# Monomer–dimer balance of metal trihalide etch products

A metal trihalide vapour holds monomers MX₃ and dimers M₂X₆ that interconvert:

$$\mathrm{M_2X_6} \rightleftharpoons 2\,\mathrm{MX_3}.$$

This page derives the fraction of dimers that is dissociated at equilibrium, and from it the mean mass of a halide molecule.

## Premises and conventions

1. The vapour is an ideal gas mixture at uniform temperature $T$ and total pressure $P$.
2. All of the metal is in the gas, as MX₃ or M₂X₆. No condensed halide is present.
3. Any other gas is an inert carrier that takes no part in the reaction.
4. The reaction has reached equilibrium.

The subscripts m and d denote monomer and dimer. The halide partial pressure is $p = p_m + p_d$, which equals $P$ when there is no carrier. The equilibrium constant is written with the dimension of pressure:

$$K = \frac{p_m^2}{p_d}.$$

Chemical potentials, enthalpies and entropies are counted per molecule or per dissociation event, so $k_B$ appears in place of the molar gas constant. The standard pressure is $p^\circ$.

## Step 1: count the molecules

Let $N_0$ be half the number of metal atoms in the gas. It is the number of dimers that would exist if no monomer were present. Let $\alpha$ be the fraction of these dimers that has dissociated. Each dissociation removes one dimer and makes two monomers, so

$$N_d = (1-\alpha)N_0, \qquad N_m = 2\alpha N_0, \qquad N_m+N_d = (1+\alpha)N_0 .$$

Of the $2N_0$ metal atoms, $2\alpha N_0$ sit in monomers. Hence $\alpha$ is also the fraction of metal atoms carried by monomers. It differs from the monomer share of the halide molecules, which is

$$x_m = \frac{N_m}{N_m+N_d} = \frac{2\alpha}{1+\alpha}.$$

In an ideal mixture, partial pressures are proportional to molecule numbers. Therefore

$$p_m = \frac{2\alpha}{1+\alpha}\,p, \qquad p_d = \frac{1-\alpha}{1+\alpha}\,p. \tag{1}$$

## Step 2: obtain the equilibrium condition

At fixed $T$, $P$ and number of atoms of each element, equilibrium minimises the Gibbs energy $G=\sum_i N_i\mu_i$. For an ideal mixture,

$$\mu_i = \mu_i^\circ(T) + k_BT\ln\frac{p_i}{p^\circ}.$$

Let there be $\nu N_0$ carrier molecules. The total number of molecules is then $(1+\alpha+\nu)N_0$, and

$$p_m = \frac{2\alpha P}{1+\alpha+\nu}, \qquad p_d = \frac{(1-\alpha)P}{1+\alpha+\nu}.$$

When $\alpha$ changes, the Gibbs–Duhem relation at fixed $T$ and $P$ gives $\sum_i N_i\,d\mu_i=0$. What remains comes from the changes $dN_m=2N_0\,d\alpha$ and $dN_d=-N_0\,d\alpha$:

$$\frac{1}{N_0}\frac{dG}{d\alpha} = 2\mu_m-\mu_d
= \Delta g^\circ + k_BT\ln\!\left[\frac{P}{p^\circ}\,\frac{4\alpha^2}{(1-\alpha)(1+\alpha+\nu)}\right],$$

with $\Delta g^\circ = 2\mu_m^\circ-\mu_d^\circ$.

This derivative tends to $-\infty$ as $\alpha\to0$ and to $+\infty$ as $\alpha\to1$. Between these ends it rises steadily, because the logarithm has the slope

$$\frac{2}{\alpha}+\frac{1}{1-\alpha}-\frac{1}{1+\alpha+\nu} > 0 .$$

The inequality holds since $1+\alpha+\nu>1-\alpha$. There is thus one zero of $dG/d\alpha$, and it is the minimum of $G$. At this point $2\mu_m=\mu_d$, or

$$\frac{p_m^2}{p_d} = K(T) = p^\circ\exp\!\left(-\frac{\Delta g^\circ}{k_BT}\right). \tag{2}$$

The constant $K$ depends on temperature and not on the amount of carrier.

## Step 3: solve for the dissociated fraction

Insert the partial pressures (1) into the equilibrium condition (2):

$$K = \frac{4\alpha^2p^2/(1+\alpha)^2}{(1-\alpha)p/(1+\alpha)}
= \frac{4\alpha^2p}{(1+\alpha)(1-\alpha)}
= \frac{4\alpha^2p}{1-\alpha^2}.$$

Multiply by $1-\alpha^2$ and collect the terms in $\alpha^2$:

$$K = \alpha^2(K+4p).$$

Since $\alpha$ is a fraction, the positive root applies:

$$\boxed{\alpha=\sqrt{\frac{K}{K+4p}}} \tag{3}$$

The pressure in this formula is the halide partial pressure. The carrier enters through its effect on $p$.

**Check by a second route.** Without using $\alpha$, write $p_d=p_m^2/K$ in $p=p_m+p_d$. This gives $p_m^2+Kp_m-Kp=0$, whose positive root is

$$p_m=\frac K2\left(\sqrt{1+\frac{4p}{K}}-1\right).$$

By (3) the square root equals $1/\alpha$, so $p_m=K(1-\alpha)/(2\alpha)$. Equation (1), with $p=K(1-\alpha^2)/(4\alpha^2)$ inserted, gives the same expression.

## Step 4: find the mean product mass

Let $M_m$ and $M_d=2M_m$ be the molecular masses. The number-averaged mass of the halide molecules, with the carrier left out, is their total mass divided by their number:

$$\bar M = \frac{2\alpha N_0M_m+(1-\alpha)N_0M_d}{(1+\alpha)N_0}
= \frac{\alpha M_d+(1-\alpha)M_d}{1+\alpha}.$$

Hence

$$\boxed{\bar M=\frac{M_d}{1+\alpha}} \tag{4}$$

The numerator is $M_d$ for every $\alpha$, because dissociation conserves mass. The denominator counts the extra molecules. The mean mass falls from $M_d$ at $\alpha=0$ to $M_d/2=M_m$ at $\alpha=1$.

Two consequences follow for gas flow calculations:

- Each metal atom removed as vapour contributes $(1+\alpha)/2$ halide molecules to the gas.
- The mass density of the halide is $\rho=p\bar M/(k_BT)=pM_d/[(1+\alpha)k_BT]$.

## Step 5: see how pressure and temperature act

Take the logarithm of (3):

$$\ln\alpha=\tfrac12\ln K-\tfrac12\ln(K+4p).$$

Differentiate at fixed temperature, and use $1-\alpha^2=4p/(K+4p)$:

$$\left(\frac{\partial\ln\alpha}{\partial\ln p}\right)_T=-\frac{2p}{K+4p}=-\frac{1-\alpha^2}{2}.$$

Raising the halide partial pressure therefore favours dimers. For $p/K\to\infty$, equation (3) approaches $\alpha\simeq\sqrt{K/(4p)}$, and the monomer pressure approaches $\sqrt{Kp}$. For $p/K\to0$, $\alpha$ tends to 1.

The dissociated fraction levels off towards 1 at low $p/K$ and joins the falling line $\sqrt{K/(4p)}$ at high $p/K$. The plot shows equation (3) and this high-pressure limit against $p/K$, the only parameter on which $\alpha$ depends. The vertical line marks $p=K/4$, where the high-pressure limit reaches 1 and can no longer stand for a fraction at lower pressures.

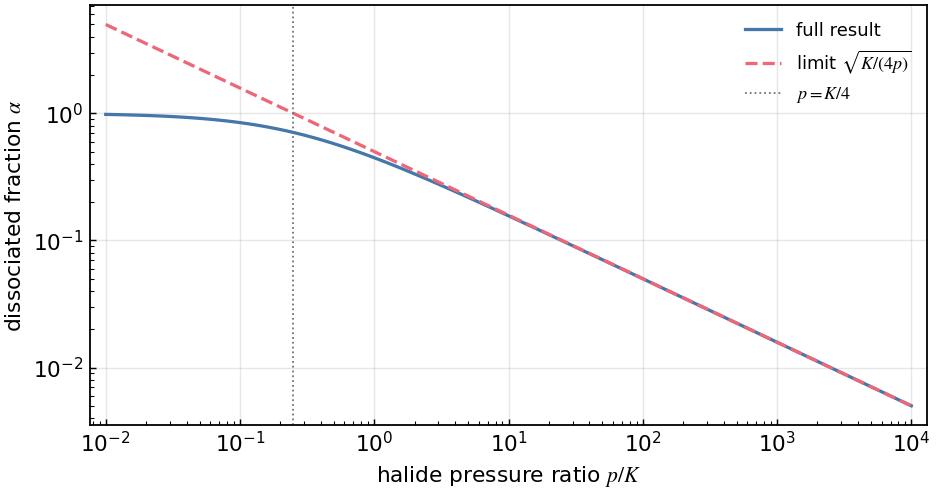

For the temperature dependence, take the standard enthalpy $\Delta h^\circ$ and entropy $\Delta s^\circ$ of dissociation as constant over the range considered. With $\Delta g^\circ=\Delta h^\circ-T\Delta s^\circ$, equation (2) becomes

$$K=p^\circ\exp\!\left(\frac{\Delta s^\circ}{k_B}-\frac{\Delta h^\circ}{k_BT}\right),
\qquad \frac{d\ln K}{dT}=\frac{\Delta h^\circ}{k_BT^2}. \tag{5}$$

At fixed $p$, the logarithm of $\alpha$ changes with $\ln K$ at the rate $\tfrac12-\tfrac12K/(K+4p)=(1-\alpha^2)/2$. The chain rule then gives

$$\left(\frac{\partial\ln\alpha}{\partial T}\right)_p=\frac{1-\alpha^2}{2}\,\frac{\Delta h^\circ}{k_BT^2}. \tag{6}$$

For $\Delta h^\circ>0$, heating at fixed halide partial pressure increases dissociation.

## Numerical illustration: aluminium chloride in a heated exhaust line

The line is at 120 °C, or (120 + 273.15) K = 393.15 K, and the total pressure is 1 Torr. The model vapour has the composition AlCl₃/Al₂Cl₆ and satisfies the premises above. Its remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Halide share of all gas molecules, $p/P$ | 0.1 |
| Dissociation enthalpy, $\Delta h^\circ$ | 1.3 eV per dimer |
| Dissociation entropy, $\Delta s^\circ/k_B$ | 18 per dimer |

The standard pressure is 100000 Pa. The atomic masses are 26.98 amu for Al and 35.45 amu for Cl.

1. **Halide partial pressure.** $p$ = 0.1 × 1 Torr = 13.3 Pa.
2. **Equilibrium constant.** Equation (5) gives $K$ = 1.42 × 10⁻⁴ Pa.
3. **Dissociated fraction.** Equation (3) gives $\alpha$ = 0.00163.
4. **Monomer partial pressure.** Equation (1) gives $p_m$ = 0.0435 Pa.
5. **Mean product mass.** The dimer mass is $M_d$ = 266.66 amu. Equation (4) gives $\bar M$ = 266.23 amu, which is lower by 0.435 amu.
6. **Temperature sensitivity.** Equation (6) gives a relative increase of $\alpha$ by 4.88 % per kelvin at fixed $p$.

In this model, fewer than one aluminium atom in a hundred leaves as a monomer. The values of $K$, $\alpha$ and $\bar M$ rest on the assumed parameters and belong to the model vapour.